# Choosing the string length at fixed cost

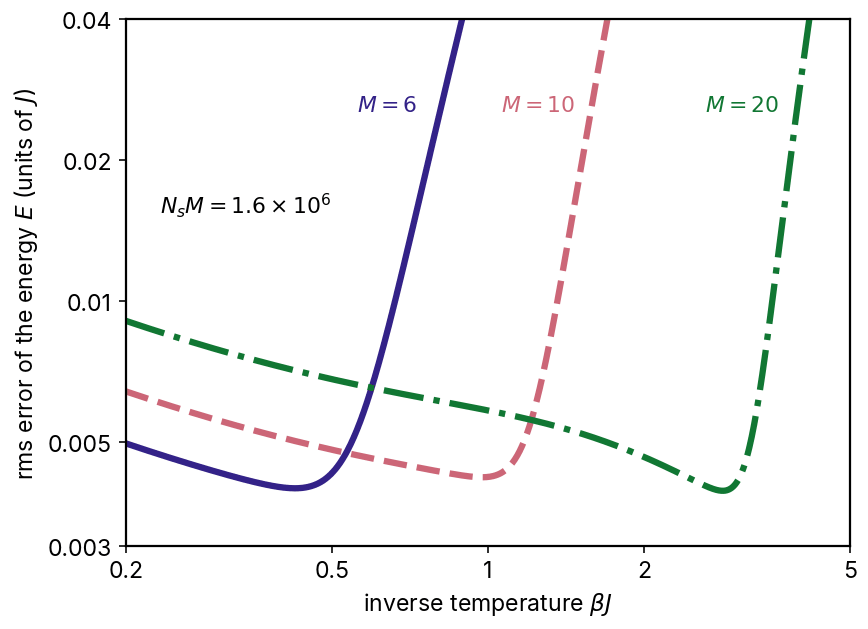

This is the four-site Heisenberg ring in the stochastic series expansion. The errors are computed from exact traces. Each curve has its own string length $M$, but all three have the same budget: $N_s$ independent samples times $M$ slices. I leave out autocorrelation.

Start at the left edge. Green lies near 0.009, blue near 0.005, a ratio of 1.8. That is $\sqrt{20/6}$: the orders fluctuate equally in both, but the long string affords fewer samples. Up here, in the heat, identities are all you buy with extra slices.

Now follow blue to the right until it turns up. The steep branch is truncation bias: orders above $M$ are missing, so the energy comes out too high. More samples won't lower it, and the scatter of your data won't announce it.

So the lowest curve changes twice, and each length has its own window. Where should you switch? Take the blue–salmon crossing, at $\beta J\approx0.53$. With the series built on $K=J-H$, whose largest eigenvalue is $3J$, the ground state gives a Poisson distribution of orders with mean $3\beta J\approx1.6$ and width $\sqrt{1.6}$. The cut at 6 therefore sits $(6-1.6)/\sqrt{1.6}\approx3.5$ widths above the mean.

Please do the same where salmon meets green, at $\beta J\approx1.21$, with the cut at 10. You'll find about 3.3. The temperature has more than halved between the crossings, yet the headroom has hardly changed. In both cases, the shorter string stops paying when the cut is between three and four ground-state widths above the mean.

That range belongs to this budget. Suppose I quadruple it. The gently sloping branches, which are noise, drop by half; the steep ones hardly move. Both crossings then slide to the left, towards higher temperature. The more computing time you have, the earlier you should change to the longer string.